Question: Below what gap width does water fill the space between two hydrophilic wafers?

I keep two oxide wafers face to face at 60 °C and 85 percent relative humidity before bonding. Where they do not touch, there is a narrow gap between them. I was given this rule: at relative humidity RH < 1, capillary water fills the gap wherever its width is below

  d = 2 γ v cos θ / (kT ln(1/RH)),

with γ the surface tension of water, v the volume per water molecule and θ the contact angle. Adsorbed films are neglected.

Where does this come from? I would like two derivations that do not lean on each other, so that a lost factor of 2 in one would show up in the other. I would also like to know what each of them assumes. And what width does it give for my wafers?

Answer

The rule holds under the premises listed at the end. The first derivation counts free energy as water advances along the gap. The second uses a tall column of water in a gravitational field, and gravity cancels at the end.

CONVENTIONS

The gap has local width w and is bounded by two flat, rigid oxide walls. Its width varies so slowly along the wafer that each short piece counts as a slit with parallel walls.

T is the absolute temperature of wafers, water and gas, and k is Boltzmann's constant. The gas has total pressure P and contains water vapour at partial pressure p. Let p₀ be the partial pressure of vapour in equilibrium with a flat water surface at the same T and P. Then RH = p/p₀, with 0 < RH < 1. The temperature in p₀ is that of the wafers.

The contact angle θ is measured through the water, and hydrophilic means that θ is less than a right angle. So cos θ > 0 and d > 0.

For numbers I use a model liquid with assumed values: γ = 0.065 N/m, v = 0.03 nm³ and θ = 20°. The widths below belong to this model. With T = (60 + 273.15) K = 333.15 K and ln(1/RH) = 0.163, the rule gives

  d = 4.90 nm.

FIRST DERIVATION: THE FREE ENERGY OF AN ADVANCING MENISCUS

Take a slit of uniform width w, partly filled with water. A straight meniscus of length L separates the filled part from the gas-filled part. Push it a distance dx towards the gas-filled side and ask how the Gibbs energy G of the whole system changes, meaning gap, walls, water and surrounding gas. At fixed T and P, a spontaneous change lowers G.

The meniscus keeps its shape as it moves, so its own area and energy do not change. Two things do change.

(a) Molecules leave the vapour and join the liquid.

The added water has volume w L dx, which is w L dx / v molecules. For each of them we need the difference between the chemical potential in the liquid and in the vapour.

The water in the slit need not be at pressure P. For an incompressible liquid this does not matter here. Its Helmholtz energy per molecule, f, does not depend on pressure, and each molecule adds v to the volume of the system. Since G = F + PV for the whole system, each molecule contributes f + Pv. That is the chemical potential of flat water at pressure P.

By the definition of p₀, this equals the chemical potential of vapour at partial pressure p₀. For an ideal vapour at fixed temperature, dμ = kT dp/p. Moving one molecule from the vapour at p into the liquid therefore changes G by

  μ(p₀) − μ(p) = ∫ kT dp′/p′ (from p to p₀) = kT ln(p₀/p) = kT ln(1/RH).

This is positive: at RH < 1, bulk water costs free energy.

(b) Dry wall becomes wet wall.

There are two walls, so an area 2 L dx changes from dry to wet. Let σ_dry and σ_wet be the free energies per area of the wall against gas and against water. Young's equation reads

  σ_dry − σ_wet = γ cos θ,

so the walls change G by −2 γ cos θ L dx. The factor 2 in the rule is the number of walls.

Adding (a) and (b), and dividing by the newly filled area of the gap, gives

  dG/(L dx) = w kT ln(1/RH)/v − 2 γ cos θ.   (1)

The first term grows with w and the second does not depend on it. They cancel at

  w = 2 γ v cos θ / (kT ln(1/RH)) = d.

With the abbreviation A = kT ln(1/RH)/v, equation (1) becomes

  dG/(L dx) = A (w − d).   (2)

For w < d, an advance of the water lowers G, so the meniscus moves forward and the slit fills. For w > d, a retreat lowers G, and the slit empties.

The same sign decides which state is the equilibrium state of a broad region of uniform width. Filling it changes G by A (w − d) times its area, plus an edge contribution proportional to its perimeter. For a region broad enough, the area term decides.

Numbers for two gaps in the model:

  w = 2 nm: bulk cost 49.8 mJ/m², wall gain 122 mJ/m². Filling lowers G.
  w = 10 nm: bulk cost 249 mJ/m², wall gain 122 mJ/m². Filling raises G.

What this means beside a bonded area

Suppose the wafers touch along a straight line and separate from there with a small slope s, so that w = s x at distance x from the line. Let water fill the gap from x = 0 to x = X. Integrating (1) with this width gives, per length of the line,

  G(X)/L = A s X²/2 − 2 γ cos θ X.

Here the change of meniscus area with X is dropped, because it is proportional to the small slope s. The derivative A s X − 2 γ cos θ vanishes at X = 2 γ cos θ/(A s) = d/s, and the second derivative A s is positive. This is a minimum, and the gap width there is s X = d. The water forms a strip along the contact line and stops where the gap has opened to d. For an assumed slope s = 0.0001, the strip is 49.0 µm wide.

SECOND DERIVATION: A WATER COLUMN IN AN ISOTHERMAL BOX

This derivation uses no wall energies and no chemical potentials. It needs a balance of forces, the weight of the vapour and the second law.

Imagine a tall closed box at uniform temperature T in a gravitational field g. A pool of water covers the floor, and its flat surface lies at height z = 0. Two vertical oxide plates, a distance w apart, stand in the pool. Water rises between them to a mean height h. Let ρ be the density of water and m the mass of one molecule, so that v = m/ρ.

Step 1. How high does the water rise?

Consider the water between the plates above z = 0, over a length L of the slit. These vertical forces act on it:

  • pressure from below at z = 0: P w L, upward;
  • gas pressure on the meniscus: P w L, downward;
  • surface tension at the two contact lines: 2 γ L cos θ, upward;
  • weight: ρ g w L h, downward.

The gas pressure is taken as the same at both heights, which means that the density of the gas is neglected against that of water. The plates are vertical, so the pressure between plate and water has no vertical component. The two pressure forces cancel, and

  h = 2 γ cos θ / (ρ g w).   (3)

The contact-line force can be checked through the shape of the meniscus. Let the meniscus be a circular arc of radius R, with a pressure jump γ/R across it. Its normal makes an angle φ with the vertical, running from −(π/2 − θ) to π/2 − θ. The vertical force per length is

  ∫ (γ/R) cos φ R dφ = 2 sin(π/2 − θ) γ = 2 γ cos θ,

in agreement with the force used above.

Step 2. How humid is the gas at that height?

Just above the pool the vapour has partial pressure p₀. Higher up it is thinner. In a still, isothermal mixture of ideal gases, each component carries its own weight. A layer of thickness dz holds p/(kT) vapour molecules per volume, so

  dp/dz = −m g p/(kT), and therefore p(h) = p₀ exp(−m g h/(kT)).   (4)

This fall of p is kept although the weight of the gas was dropped in step 1. In step 1 the gas would enter through its density compared with that of water. Here the ratio p/p₀ itself is wanted.

Step 3. Why must the meniscus be in equilibrium with this vapour?

Suppose it were not, and the meniscus gave off vapour at a partial pressure above p(h). Water would evaporate at the top, sink as vapour, condense into the pool and rise again between the plates. This circulation would never stop, and it could drive a wheel while drawing heat from surroundings at a single temperature. The second law forbids that. If the meniscus instead took up vapour at p(h), the circulation would run the other way, and the same objection applies.

The meniscus in a slit of width w is therefore in equilibrium with vapour of relative humidity p(h)/p₀. Call this humidity H(w). Inserting (3) into (4) gives

  H(w) = exp(−m g h/(kT)) = exp(−2 γ m cos θ/(ρ w kT)) = exp(−2 γ v cos θ/(w kT)).   (5)

The field g has cancelled.

Step 4. From the column to the wafers.

Close the slit with a partition just below the meniscus and take out the short piece above it. Nothing at the meniscus has changed: the shape is the same, the pressure in the water next to it is the same, and so is the vapour. The piece is still in equilibrium at humidity H(w). It is now a short water-filled gap between two oxide walls, with no column attached.

Place such a gap in gas of humidity RH. If RH > H(w), vapour condenses at the meniscus and the water advances. If RH < H(w), water evaporates and the meniscus retreats. By (5), the condition RH > H(w) reads

  ln(1/RH) < 2 γ v cos θ/(w kT), that is, w < 2 γ v cos θ/(kT ln(1/RH)) = d.

This is the rule again, now with its factor 2 from the two contact lines.

Equation (5) also tells at which humidity a given gap empties. In the model, a gap of 2 nm holds its water down to 67.1 percent relative humidity. A gap of 10 nm needs more than 92.3 percent to fill, so at 85 percent it stays empty.

The plot below shows the limiting width d against relative humidity for the model liquid at 60 °C, with γ, v and θ held fixed. Gaps below the curve fill with water and gaps above it empty. At your humidity the curve passes between the two example gaps of 2 nm and 10 nm, and it climbs ever more steeply towards saturation.

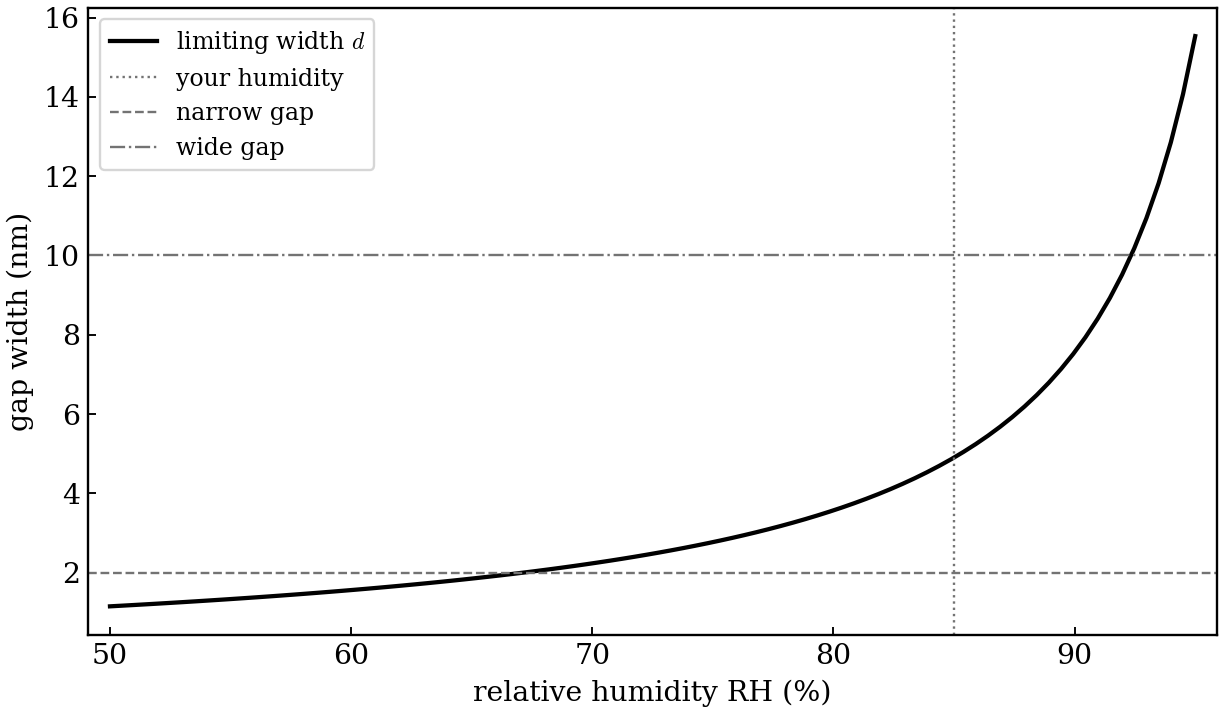

How tall would the box be? For a molecular mass of 18 amu and an assumed field of 9.81 m/s², equation (4) reaches your humidity at h = 2.55 km. The height of the meniscus itself is at most w/2. At w = d this is less than a billionth of h, so it makes no difference at which point of the meniscus the humidity is read.

WHAT THE TWO DERIVATIONS SAY TOGETHER

At w = d, the pressure in the water lies below P by ρ g h. With h from (4), this drop is m g h/v = kT ln(1/RH)/v, which is the quantity A of the first derivation. The free energy per volume of bulk water in one argument is the pressure drop in the other. For your wafers in the model, A = 24.9 MPa. At an assumed gas pressure P = 1 atm the difference P − A is negative, so the water is under tension.

This tension does not make the filled state unfavourable in a gap narrower than d. By (2), replacing the water in a broad region by gas would raise G.

The rule also shows how closely the humidity has to be held. Differentiating d at fixed T, γ, v and θ gives

  (1/d) ∂d/∂RH = 1/(RH ln(1/RH)).

At your setting, one percentage point more humidity widens d by 7.2 percent, to first order.

WHAT EACH ROUTE ASSUMES

Both routes assume the following.

  • The temperature is uniform, and the gap can exchange water with the surrounding vapour until equilibrium is reached. Neither route says how long this takes.
  • The vapour is an ideal gas.
  • The water is pure and incompressible. It keeps its bulk values of γ and v at the width of the gap.
  • The walls are smooth, rigid and locally parallel, and they have one contact angle θ below a right angle.
  • Adsorbed films on the dry part of the walls are neglected. With a film on each wall, the free width between the walls would no longer be w.
  • Gravity has no influence on the water between the real wafers.

The first route assumes in addition:

  • Young's equation, which turns the difference of the two wall energies into γ cos θ;
  • a total Gibbs energy made of bulk and surface terms, with no further interaction between the two walls across the water.

The second route assumes in addition:

  • a gas density that is negligible against the density of water, so that P is the same at the pool and at the meniscus;
  • a still gas in which each component follows its own barometric law;
  • the second law, in the form that no endless circulation can deliver work at a single temperature;
  • an equilibrium at the meniscus that depends on local conditions, so that the short piece can be cut out of the column.

The first route needs neither a column nor a pressure inside the water. The second needs neither wall energies nor a chemical potential. Both give d = 2 γ v cos θ/(kT ln(1/RH)), which for your setting and the assumed liquid is 4.90 nm.